# Trap distance from the bias dependence of telegraph time constants

**Claim.** One electron trap sits in the tunnel oxide of a floating-gate cell, at distance $x$ from the channel interface. The oxide has thickness $t$. Telegraph noise gives the mean capture time $\tau_c$ and the mean emission time $\tau_e$. At fixed surface potential,

$$\frac{d\ln(\tau_c/\tau_e)}{dV_{CG}}=-\frac{q\,g}{k_BT}\,\frac{x}{t},$$

where $V_{CG}$ is the control-gate voltage and $g$ the coupling ratio. The slope therefore yields $x$.

## 1. Conventions and premises

$q>0$ is the elementary charge. An electron at electrostatic potential $\varphi$ has potential energy $-q\varphi$. The coordinate $x$ runs from the channel interface ($x=0$) to the floating gate ($x=t$).

- **P1, two states.** The trap is empty or holds one extra electron. Capture and emission have constant rates at fixed bias. The two current levels have been assigned to the two states.
- **P2, equilibrium with the channel.** The trap exchanges electrons with the channel alone. Source and body are grounded, and the read drain voltage is taken to zero. The channel then has one Fermi level $E_F$, independent of $V_{CG}$.
- **P3, rigid trap level.** The energy for adding the electron is $E_T=E_0-q\varphi(x)$, with $\varphi(x)$ the potential at the site while the trap is empty. $E_0$ contains binding, lattice relaxation and the electrostatic response to the captured charge. It does not depend on $V_{CG}$.
- **P4, plane oxide.** The oxide has uniform permittivity and, with the trap empty, no charge. The potential varies along $x$ alone.
- **P5, floating gate.** It is an equipotential conductor. Its charge is the same at all biases compared. All terminals other than the control gate stay at fixed voltage.
- **P6, pinning.** The surface potential $\psi_s$ does not change with $V_{CG}$. Section 6 relaxes this premise.

## 2. From waiting times to occupancy

By P1 the empty state is left at rate $1/\tau_c$ and the filled state at rate $1/\tau_e$. A state left at constant rate $1/\tau$ has exponentially distributed durations, with mean

$$\int_0^\infty s\,\frac{e^{-s/\tau}}{\tau}\,ds=\tau .$$

So $\tau_c$ is the mean duration of the empty state, and $\tau_e$ that of the filled state.

Let $f$ be the probability that the trap is filled. Gain by capture and loss by emission give

$$\frac{df}{ds}=\frac{1-f}{\tau_c}-\frac{f}{\tau_e}.$$

In the stationary state the right side vanishes:

$$f=\frac{\tau_e}{\tau_c+\tau_e},\qquad \frac{1-f}{f}=\frac{\tau_c}{\tau_e}.\tag{1}$$

## 3. From occupancy to energy

By P2 the grand canonical weights apply. Let $\gamma_0$ and $\gamma_1$ be the degeneracies of the empty and filled states. Their weights are

$$w_0=\gamma_0,\qquad w_1=\gamma_1\,e^{-(E_T-E_F)/k_BT}.$$

The ratio of probabilities is $(1-f)/f=w_0/w_1$. With (1),

$$\frac{\tau_c}{\tau_e}=\frac{\gamma_0}{\gamma_1}\,e^{(E_T-E_F)/k_BT}.\tag{2}$$

Take the logarithm and insert P3:

$$\ln\frac{\tau_c}{\tau_e}=\ln\frac{\gamma_0}{\gamma_1}+\frac{E_0-E_F-q\varphi(x)}{k_BT}.$$

Compare two control-gate voltages, and let $\Delta$ denote the change between them. The degeneracies, $E_0$ and $E_F$ drop out:

$$\Delta\ln\frac{\tau_c}{\tau_e}=-\frac{q}{k_BT}\,\Delta\varphi(x).\tag{3}$$

What remains is electrostatics: how far does the potential at the trap move?

## 4. Potential at the trap

**Oxide.** By P4, $\varphi''=0$ for $0<x<t$. The boundary values are $\varphi(0)=\psi_s$ and $\varphi(t)=\varphi_G$. Here $\varphi_G$ equals the floating-gate voltage $V_{FG}$ plus a bias-independent work-function term. The solution is linear:

$$\varphi(x)=\psi_s+U\,\frac{x}{t},\qquad U=\varphi_G-\psi_s.\tag{4}$$

$U$ is the voltage drop across the tunnel oxide.

**Floating gate.** Let $C_{CG}$ be its capacitance to the control gate, $C_{ox}$ that to the channel surface, and $C_p$ that to all fixed terminals. Its charge is

$$Q_{FG}=C_{CG}(V_{FG}-V_{CG})+C_pV_{FG}+C_{ox}(\varphi_G-\psi_s)+\text{const}.$$

By P5, $\Delta Q_{FG}=0$. Also $\Delta V_{FG}=\Delta\varphi_G$, since the two differ by a constant. Hence

$$(C_{CG}+C_p+C_{ox})\,\Delta\varphi_G=C_{CG}\,\Delta V_{CG}+C_{ox}\,\Delta\psi_s.$$

Define $C_T=C_{CG}+C_p+C_{ox}$, the coupling ratio $g=C_{CG}/C_T$ and the channel share $\kappa=C_{ox}/C_T$. Then

$$\Delta\varphi_G=g\,\Delta V_{CG}+\kappa\,\Delta\psi_s,\tag{5}$$

and, after subtracting $\Delta\psi_s$,

$$\Delta U=g\,\Delta V_{CG}-(1-\kappa)\,\Delta\psi_s.\tag{6}$$

The stored charge sets the value of $V_{FG}$, but it has dropped out of the change.

## 5. Result at pinned surface potential

P6 sets $\Delta\psi_s=0$. Equation (6) becomes $\Delta U=g\,\Delta V_{CG}$, and (4) gives

$$\Delta\varphi(x)=g\,\frac{x}{t}\,\Delta V_{CG}.$$

Insert this into (3):

$$\Delta\ln\frac{\tau_c}{\tau_e}=-\frac{q\,g}{k_BT}\,\frac{x}{t}\,\Delta V_{CG}.\tag{7}$$

The relation is linear for finite steps. Dividing by $\Delta V_{CG}$ and letting the step go to zero gives the claim. Solved for the distance,

$$\boxed{\,x=-\,t\,\frac{k_BT}{q\,g}\,\frac{d\ln(\tau_c/\tau_e)}{dV_{CG}}\,}\tag{8}$$

Consequences of (7):

- **Sign.** A positive step in $V_{CG}$ lowers the trap level relative to $E_F$, so $\tau_c/\tau_e$ falls. Exchanging the labels of the two current levels inverts the ratio and turns the slope positive. The sign of the slope thus tests the assignment in P1.
- **Range.** Since $0<x<t$, the magnitude of the slope lies between $0$ and $qg/k_BT$.
- **Coupling.** Treating $V_{CG}$ as if it were the floating-gate voltage means setting $g=1$ in (8). The distance so obtained is $g\,x$, which is too small for $g<1$.

## 6. Nearly pinned surface potential

Now drop P6 and let $\psi_s$ move. Equations (3), (4) and (6) still hold. Together they give

$$-\frac{k_BT}{q}\,\Delta\ln\frac{\tau_c}{\tau_e}=\Delta\psi_s+\frac{x}{t}\,\Delta U,$$

so that

$$\frac{x}{t}=\frac{1}{\Delta U}\left[-\frac{k_BT}{q}\,\Delta\ln\frac{\tau_c}{\tau_e}-\Delta\psi_s\right].\tag{9}$$

$\Delta\psi_s$ needs a model of the inversion layer.

**Premise P7.** In strong inversion the semiconductor charge is taken to be electrons alone. They obey classical Boltzmann statistics, and the field vanishes deep in the semiconductor, where their density $n$ vanishes.

Let $y$ be the depth into the semiconductor and $\varepsilon_s$ its permittivity. Then

$$\varepsilon_s\frac{d^2\varphi}{dy^2}=q\,n,\qquad n=n_s\,e^{q(\varphi-\psi_s)/k_BT},$$

with $n_s$ the density at the surface. Multiply by $d\varphi/dy$. On the right, $q\,n\,d\varphi/dy=k_BT\,dn/dy$. Integrate from the surface to the depth where field and density vanish:

$$\frac{\varepsilon_s}{2}\left(\frac{d\varphi}{dy}\right)^2_{y=0}=k_BT\,n_s.$$

The displacement at the surface is therefore $\sqrt{2\varepsilon_sk_BT\,n_s}$. With no interface charge it equals the displacement in the oxide, $\varepsilon_{ox}U/t$. At fixed $E_F$, Boltzmann statistics give $n_s\propto e^{q\psi_s/k_BT}$. Hence

$$U\propto e^{q\psi_s/2k_BT},\qquad \Delta\psi_s=\frac{2k_BT}{q}\ln\frac{U_b}{U_a},\tag{10}$$

where $a$ and $b$ label the lower and the higher control-gate voltage.

**Sign of the error.** Let $x_0$ be the distance that (8) returns when it is fed with the ratio of finite differences. Then

$$\frac{x_0}{t}\,g\,\Delta V_{CG}=\Delta\psi_s+\frac{x}{t}\,\Delta U.$$

Replace $\Delta U$ by (6) and rearrange:

$$\frac{x_0-x}{t}=\frac{\Delta\psi_s}{g\,\Delta V_{CG}}\left[1-(1-\kappa)\frac{x}{t}\right].\tag{11}$$

The bracket lies between 0 and 1. By (10), $\Delta\psi_s$ and $\Delta U$ have the same sign. By (6), the sum $\Delta U+(1-\kappa)\Delta\psi_s$ equals $g\,\Delta V_{CG}>0$, so both are positive. Hence $x_0>x$: the pinned formula places the trap too far from the channel.

**Size of the error.** Since $\ln(1+z)<z$ for $z>0$, and $\Delta U<g\,\Delta V_{CG}$,

$$\Delta\psi_s<\frac{2k_BT}{q}\,\frac{\Delta U}{U_a}<\frac{2k_BT}{q}\,\frac{g\,\Delta V_{CG}}{U_a}.$$

With (11),

$$0<\frac{x_0-x}{t}<\frac{2k_BT}{q\,U_a}.\tag{12}$$

This gives "nearly pinned" a meaning: $2k_BT/(qU_a)$ must be small compared with $x/t$. The shallower the trap, the larger the oxide drop that this demands.

## 7. Numerical illustration: EEPROM cell

Take a model EEPROM cell with $g=$ 0.8 at 300 K. Assumed parameters are a tunnel-oxide thickness $t=$ 8 nm, a channel share $\kappa=$ 0.15, and an oxide drop $U_a=$ 1.5 V at the lower bias. The readings are made up for the exercise:

| Bias | $V_{CG}$ (V) | $\tau_c$ (ms) | $\tau_e$ (ms) | $\tau_c/\tau_e$ |
|---|---|---|---|---|
| $a$ | 3.0 | 40 | 10 | 4 |
| $b$ | 3.4 | 10 | 30 | 0.333 |

**Slope.** $\Delta\ln(\tau_c/\tau_e)/\Delta V_{CG}=$ −6.21 V⁻¹. The largest magnitude allowed by (7) is $qg/k_BT=$ 30.9 V⁻¹.

**Pinned estimate.** Equation (8) gives $x_0/t=$ 0.201, hence $x_0=$ 1.61 nm.

**Correction for the moving surface potential.** Put $r=U_b/U_a$. Equations (6) and (10) combine to

$$r-1+(1-\kappa)\,\frac{2k_BT}{qU_a}\,\ln r=\frac{g\,\Delta V_{CG}}{U_a}.$$

The left side increases with $r$, so there is one root, $r=$ 1.208. It gives

- $\Delta U=$ 0.312 V,
- $\Delta\psi_s=$ 9.76 mV.

Equation (9) then yields $x/t=$ 0.175 and

$$x=t\cdot\frac{x}{t},\quad\text{that is}$$

**$x=$ 1.40 nm from the channel interface.**

The pinned formula overestimates the distance by 0.208 nm. This lies below the bound from (12), which is 0.276 nm. Both distances belong to the model cell, since they rest on the assumed $t$; the corrected one also rests on $\kappa$, $U_a$ and P7.

The pinned estimate $x_0$ lies above the corrected distance $x$ at every oxide drop $U_a$ plotted, and the gap narrows as $U_a$ grows. The readings are those of the table, with $T=$ 300 K, $g=$ 0.8, $t=$ 8 nm and $\kappa=$ 0.15 held fixed. The corrected distance stays between $x_0$ and the lower bound that (12) sets.

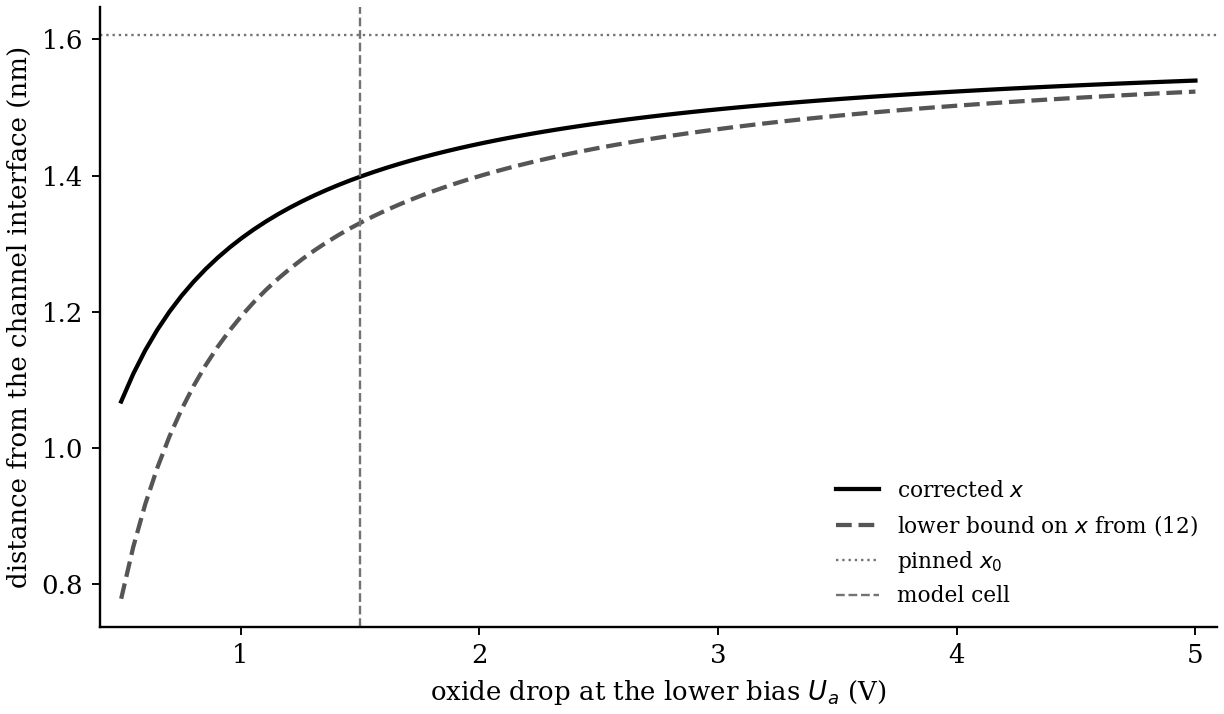

